## Appendix: Indifferent states and the generalised Gibbs–Konovalov theorem

### 1. Premises and conventions

A system of $C$ independent components holds $P$ phases in equilibrium, with $2\le P\le C$. Temperature $T$, pressure $p$ and the chemical potentials $\mu_i$ are uniform. Surface, elastic and external-field energies are left out. Molar quantities refer to one mole of components, counted together. Phase $\alpha$ has mole fractions $x_i^\alpha$ with $\sum_i x_i^\alpha=1$, molar Gibbs energy $g^\alpha$, molar entropy $s^\alpha$ and molar volume $v^\alpha$. The composition matrix $X$ has $P$ rows and $C$ columns, and its entry in row $\alpha$ and column $i$ is $x_i^\alpha$.

Each phase belongs to one of two kinds.

- **Solution phase.** All mole fractions are positive and can vary independently, apart from their sum. The function $g^\alpha(T,p,x)$ is twice continuously differentiable, and its second derivatives with respect to composition form a positive definite quadratic form on changes with $\sum_i\delta x_i=0$.
- **Phase of fixed composition.** The $x_i^\alpha$ are constants, some of which may be zero, and $g^\alpha(T,p)$ is twice continuously differentiable.

A state is called *indifferent* if $\operatorname{rank}X=P-1$.

### 2. Equilibrium as a set of surfaces

For each phase define

$$\phi^\alpha(T,p,\mu)=\min_x\Big[g^\alpha(T,p,x)-\sum_i\mu_i x_i\Big], \tag{1}$$

where the minimum is taken near the composition of the phase. For a phase of fixed composition there is nothing to minimise, and the bracket itself is $\phi^\alpha$. Equilibrium means that the phase has the composition of the minimum and that $g^\alpha=\sum_i\mu_i x_i^\alpha$. The equilibrium conditions are therefore

$$\phi^\alpha(T,p,\mu)=0,\qquad \alpha=1,\dots,P. \tag{2}$$

At the minimum the bracket is stationary against allowed changes of $x$, so the shift of the minimising composition adds nothing to the first differential:

$$d\phi^\alpha=-s^\alpha dT+v^\alpha dp-\sum_i x_i^\alpha d\mu_i. \tag{3}$$

Along a displacement that keeps all phases in equilibrium, $d\phi^\alpha=0$. This gives one Gibbs–Duhem equation for each phase:

$$\sum_i x_i^\alpha d\mu_i=-s^\alpha dT+v^\alpha dp. \tag{4}$$

There are $P$ equations (2) in the $C+2$ variables $(T,p,\mu)$. Where their gradients are linearly independent, the solutions form a smooth set whose dimension is the variance

$$F=C-P+2. \tag{5}$$

### 3. The phase reaction

At an indifferent state the rows of $X$ obey one linear relation, unique up to a common factor:

$$\sum_\alpha\nu_\alpha x_i^\alpha=0\quad\text{for every } i. \tag{6}$$

Summing over $i$ gives $\sum_\alpha\nu_\alpha=0$. Let the amounts of the phases change from $n_\alpha$ to $n_\alpha+\nu_\alpha\xi$. By (6) the total amount of each component is unchanged, although no phase has changed its composition. The reaction can run as long as no amount becomes negative.

Write $\Delta s=\sum_\alpha\nu_\alpha s^\alpha$, and define $\Delta v$, $\Delta g$ and $\Delta h$ in the same way. From $g^\alpha=\sum_i\mu_i x_i^\alpha$ and (6),

$$\Delta g=\sum_i\mu_i\sum_\alpha\nu_\alpha x_i^\alpha=0,\qquad \Delta h=T\Delta s. \tag{7}$$

At fixed $T$ and $p$ the Gibbs energy thus does not depend on $\xi$. If instead $\operatorname{rank}X=P$, equation (6) has no solution but $\nu=0$, and a closed system cannot change its phase amounts at fixed phase compositions.

### 4. The theorem

Multiply (4) by $\nu_\alpha$ and sum over the phases. The left side vanishes by (6), which leaves

$$\Delta s\,dT=\Delta v\,dp. \tag{8}$$

This holds for every equilibrium displacement that starts at the indifferent state, whether or not the displaced state is indifferent too.

Assume from here on that $\Delta s\neq0$. At fixed $p$, (8) gives $dT=0$: the temperature is stationary with respect to all displacements along the $P$-phase equilibrium. If also $\Delta v\ne0$, the pressure is stationary at fixed $T$.

The equilibrium set is smooth at this state. Suppose that a combination of the gradients in (3), with coefficients $c_\alpha$, vanishes in the columns of $T$ and $\mu$. The $\mu$ columns require $c_\alpha=k\nu_\alpha$, and the $T$ column then requires $k\Delta s=0$, so $k=0$. The gradients are independent even at fixed $p$. The equilibrium states at fixed $p$ therefore form a smooth set of dimension

$$f=C-P+1=F-1, \tag{9}$$

whose tangent directions at the indifferent state obey $\delta T=0$ and $X\delta\mu=0$.

**Converse.** Let $\operatorname{rank}X=P$. Then (4) with $dp=0$ and $dT\neq0$ can be solved for $d\mu$, because the rows of $X$ are independent. There is an equilibrium displacement at fixed $p$ that changes $T$, so $T$ is not stationary.

**Two phases.** For $P=2$, rank 1 makes the two rows proportional, and since each sums to one they are equal. The indifferent state is then a transformation between two phases of the same composition, which is the case of the Gibbs–Konovalov theorem.

### 5. Maximum or minimum

Follow a curve of equilibrium states at fixed $p$ through the indifferent state, with parameter $\lambda$ and $\lambda=0$ at that state. Primes denote derivatives with respect to $\lambda$ there, and $T'=0$. Differentiating (3) with respect to $\mu$ gives

$$\frac{\partial^2\phi^\alpha}{\partial\mu_i\partial\mu_j}=-\chi^\alpha_{ij},\qquad \chi^\alpha_{ij}=\frac{\partial x_i^\alpha}{\partial\mu_j}. \tag{10}$$

Now differentiate $\sum_\alpha\nu_\alpha\phi^\alpha=0$ twice, with the $\nu_\alpha$ held at their values at $\lambda=0$. Terms with $T'$ vanish, and the term with $\mu_i''$ vanishes by (6). What remains is

$$T''=-\frac{1}{\Delta s}\sum_\alpha\nu_\alpha\sum_{ij}\mu_i'\,\chi^\alpha_{ij}\,\mu_j'. \tag{11}$$

Consider one solution phase L together with $P-1$ phases of fixed composition whose rows are independent. Then $\nu_L\neq0$, and the scale is chosen so that $\nu_L=1$. The fixed compositions have $\chi^\alpha=0$. For L, the minimum condition in (1) links a change $\delta\mu$ to a change $\delta x$ through

$$\sum_{ij}d_i\,\frac{\partial^2g^L}{\partial x_i\partial x_j}\,\delta x_j=\sum_i d_i\,\delta\mu_i\quad\text{for all } d \text{ with }\sum_i d_i=0. \tag{12}$$

Setting $d=\delta x$ shows that $\sum_{ij}\delta\mu_i\chi^L_{ij}\delta\mu_j=\sum_i\delta x_i\delta\mu_i$ is positive unless $\delta x=0$. By (12), $\delta x=0$ requires all $\delta\mu_i$ to equal one number $k$. A tangent direction obeys $\sum_i x_i^L\delta\mu_i=0$, which then gives $k=0$. The sum in (11) is therefore positive for every nonzero tangent direction. If $\Delta s>0$ for the formation of L, the temperature has a strict local maximum at the indifferent state.

### 6. Why the indifferent states form a line

Near the state considered, some $P-1$ rows and $P-1$ columns of $X$ form an invertible block $A$. Order rows and columns so that

$$X=\begin{pmatrix}A&B\\ a&b\end{pmatrix}.$$

Subtracting $aA^{-1}$ times the upper rows from the last row leaves $(0,\;b-aA^{-1}B)$. The rank is $P-1$ if and only if

$$b-aA^{-1}B=0, \tag{13}$$

which is a set of $C-P+1=f$ scalar conditions.

To see what they leave, use $p$ and $f$ coordinates $y_k$ on the smooth equilibrium set, so that $T=T(y,p)$. Close to the given state $\Delta s$ stays nonzero by continuity, so by Section 4 the indifferent states are the solutions of

$$\frac{\partial T}{\partial y_k}=0,\qquad k=1,\dots,f. \tag{14}$$

Assume that the matrix $\partial^2T/\partial y_k\partial y_l$ is invertible at the given state. The implicit function theorem then yields one solution $y(p)$ for each nearby $p$. The indifferent states form a curve with $p$ as its parameter, of dimension

$$F-f=(C-P+2)-(C-P+1)=1, \tag{15}$$

whatever the value of $F$. Equation (8) applies along it:

$$\frac{dT}{dp}=\frac{\Delta v}{\Delta s}=\frac{T\Delta v}{\Delta h}. \tag{16}$$

For one solution phase with phases of fixed composition, as in Section 5, the invertibility need not be assumed separately: the quadratic form in (11) is definite, and it is the second derivative of $T$ in the coordinates $y$.

### 7. The quasibinary eutectic of a model Al–Mg–Si system

The components are Al, Mg and Si, in this order. The phases are a liquid L, solid Al without dissolved Mg or Si, and stoichiometric Mg₂Si. These are model assumptions, and no further phases are admitted. With $C=P=3$ the variance is 2, so at fixed pressure the three-phase states form a line. The composition matrix is

$$X=\begin{pmatrix}x_{\rm Al}&x_{\rm Mg}&x_{\rm Si}\\1&0&0\\0&2/3&1/3\end{pmatrix},\qquad \det X=\frac{2x_{\rm Si}-x_{\rm Mg}}{3}. \tag{17}$$

The state is indifferent if and only if $x_{\rm Mg}=2x_{\rm Si}$, that is, if the liquid lies on the section Al–Mg₂Si. With $w=x_{\rm Mg}+x_{\rm Si}$, the reaction that forms one mole of liquid has $\nu=(1,\,-(1-w),\,-w)$.

**Liquid.** Let the liquid be ideal, with chemical potentials $\mu_i=\mu_i^\circ+RT\ln x_i$, where $R$ is the gas constant. Let the heats and volumes of melting be constants: $L_A$ and $\Delta v_A$ per mole of Al, $L_B$ and $\Delta v_B$ per mole of Mg₂Si formula units. The melting temperatures at a reference pressure $p_0$ are $T_A$ and $T_B$. The Gibbs energies of melting, for Mg₂Si into a liquid of its own composition, are

$$\Delta g_J=L_J\left(1-\frac{T}{T_J}\right)+(p-p_0)\Delta v_J,\qquad J=A,B. \tag{18}$$

Equality of $\mu_{\rm Al}$ in liquid and solid gives the first equation below. For the compound, $2\mu_{\rm Mg}+\mu_{\rm Si}$ must equal the Gibbs energy of one mole of formula units. In a liquid of composition Mg₂Si the product $x_{\rm Mg}^2x_{\rm Si}$ is $4/27$, which fixes the factor in the second equation:

$$x_{\rm Al}=e^{-\Delta g_A/RT},\qquad \frac{27}{4}x_{\rm Mg}^2x_{\rm Si}=e^{-\Delta g_B/RT}. \tag{19}$$

**Shape of the three-phase line.** Put $m=x_{\rm Mg}/w$. Then

$$\frac{27}{4}m^2(1-m)=\frac{e^{-\Delta g_B/RT}}{\left(1-e^{-\Delta g_A/RT}\right)^3}. \tag{20}$$

At $p=p_0$ and $T<T_A$, with positive heats of melting, the numerator on the right rises with $T$ and the denominator falls. Hence $T$ is largest where $m^2(1-m)$ is largest. Its derivative $m(2-3m)$ vanishes inside the interval at $m=2/3$, where the left side equals 1. This is the indifferent state, in agreement with Section 5. Its temperature $T_e$ follows from

$$e^{-\Delta g_A/RT_e}+e^{-\Delta g_B/3RT_e}=1,\qquad w=e^{-\Delta g_B/3RT_e}. \tag{21}$$

**Curvature.** For the ideal liquid, $\chi^L_{ij}=(x_i\delta_{ij}-x_ix_j)/RT$. The tangent condition $X\delta\mu=0$ gives $\delta\mu=(0,t,-2t)$, and so $\sum_{ij}\delta\mu_i\chi^L_{ij}\delta\mu_j=2wt^2/RT_e$. To first order $w$ is unchanged and $\delta m=2t/(3RT_e)$. With (11) and $\Delta s=\Delta h/T_e$, to second order in $\delta m=m-2/3$,

$$T-T_e=-\frac{9}{4}\,\frac{wRT_e^2}{\Delta h}\,(\delta m)^2. \tag{22}$$

At $p=p_0$ the ideal liquid has no heat of mixing, so

$$\Delta h=(1-w)L_A+\frac{w}{3}L_B,\qquad \Delta v=(1-w)\Delta v_A+\frac{w}{3}\Delta v_B. \tag{23}$$

**The premise on solution phases.** Consider Mg₂Si with liquid alone, $m=2/3$ and $p=p_0$. As $x_{\rm Al}\to0$ the two rows of the composition matrix become equal. Yet (19) gives $(1-x_{\rm Al})^3=e^{-\Delta g_B/RT}$, and hence $dT/dx_{\rm Al}\to-3RT_B^2/L_B$, which is not zero. The limiting liquid lacks a component, so it violates the premise that all mole fractions of a solution phase are positive.

### 8. Numerical illustration

The model takes assumed melting temperatures $T_A$ = 930 K and $T_B$ = 1350 K, and assumed heats of melting $L_A$ = 11 kJ/mol and $L_B$ = 85 kJ/mol. Equation (21) at $p_0$ gives $T_e$ = 811.61 K and $w$ = 0.187. The eutectic liquid thus has $x_{\rm Al}$ = 0.813, $x_{\rm Mg}$ = 0.125 and $x_{\rm Si}$ = 0.0625. From (23), $\Delta h$ = 14.2 kJ per mole of liquid formed, and $\Delta s$ = 17.6 J/(mol K).

Solving (20) away from the section gives the temperatures below. The last column is the fall predicted by (22).

| $m$ | $T$ (K) | $T_e-T$ (K) | fall from (22) (K) |
|---|---|---|---|
| 0.5 | 807.49 | 4.11 | 4.50 |
| 0.6 | 810.92 | 0.683 | 0.720 |
| 0.75 | 810.35 | 1.25 | 1.13 |
| 0.8 | 808.07 | 3.54 | 2.88 |

The temperature falls on both sides of $m=2/3$.

The parameter $m$ is varied in the plot of the three-phase temperature from (20) and its quadratic approximation (22), with $p=p_0$, $T_A$ = 930 K, $T_B$ = 1350 K, $L_A$ = 11 kJ/mol and $L_B$ = 85 kJ/mol held fixed. Both curves have their maximum, 811.61 K, at $m=2/3$. Away from it the parabola runs below the full solution on the Mg-poor side and above it on the Mg-rich side.

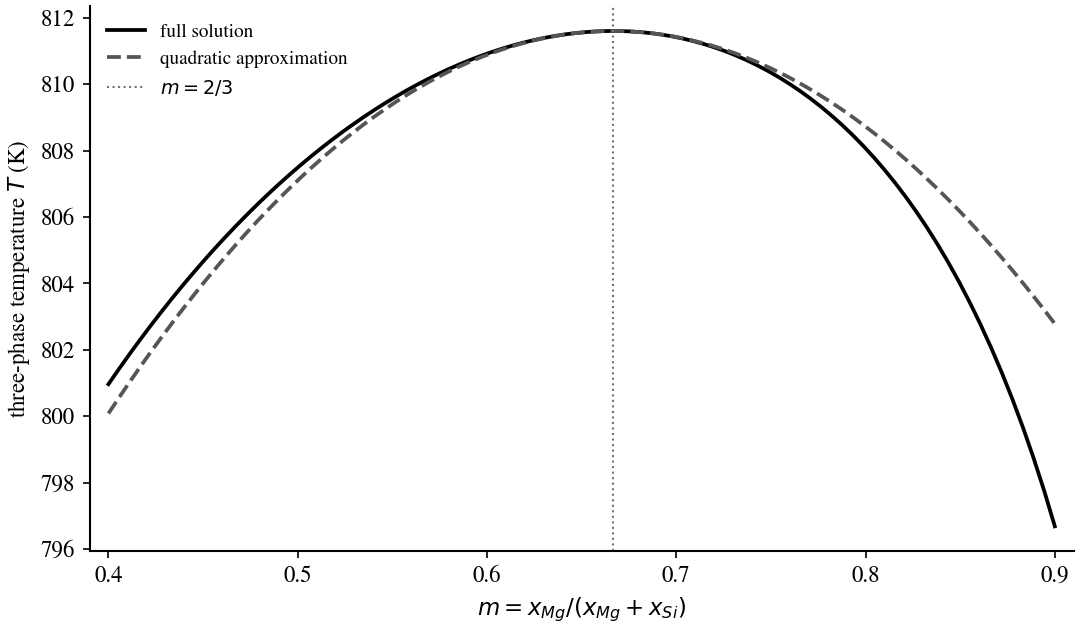

For the pressure dependence, the volume of solid Mg₂Si is taken from its compiled lattice constant, 6.347 Å (Råsander 2015). The cubic antifluorite cell holds four formula units, so the molar volume is 38.5 cm³/mol. The model assumes that this volume applies at $T_e$, that it grows on melting by an assumed fraction 0.05, and that Al has an assumed $\Delta v_A$ = 0.7 cm³/mol. Then $\Delta v$ = 0.689 cm³/mol, and (16) gives a slope of the indifferent line of

$dT/dp$ = 39.2 K/GPa.

A pressure rise of 0.01 GPa therefore raises the model's eutectic temperature by 0.392 K to first order; solving (21) again at the higher pressure gives 0.392 K.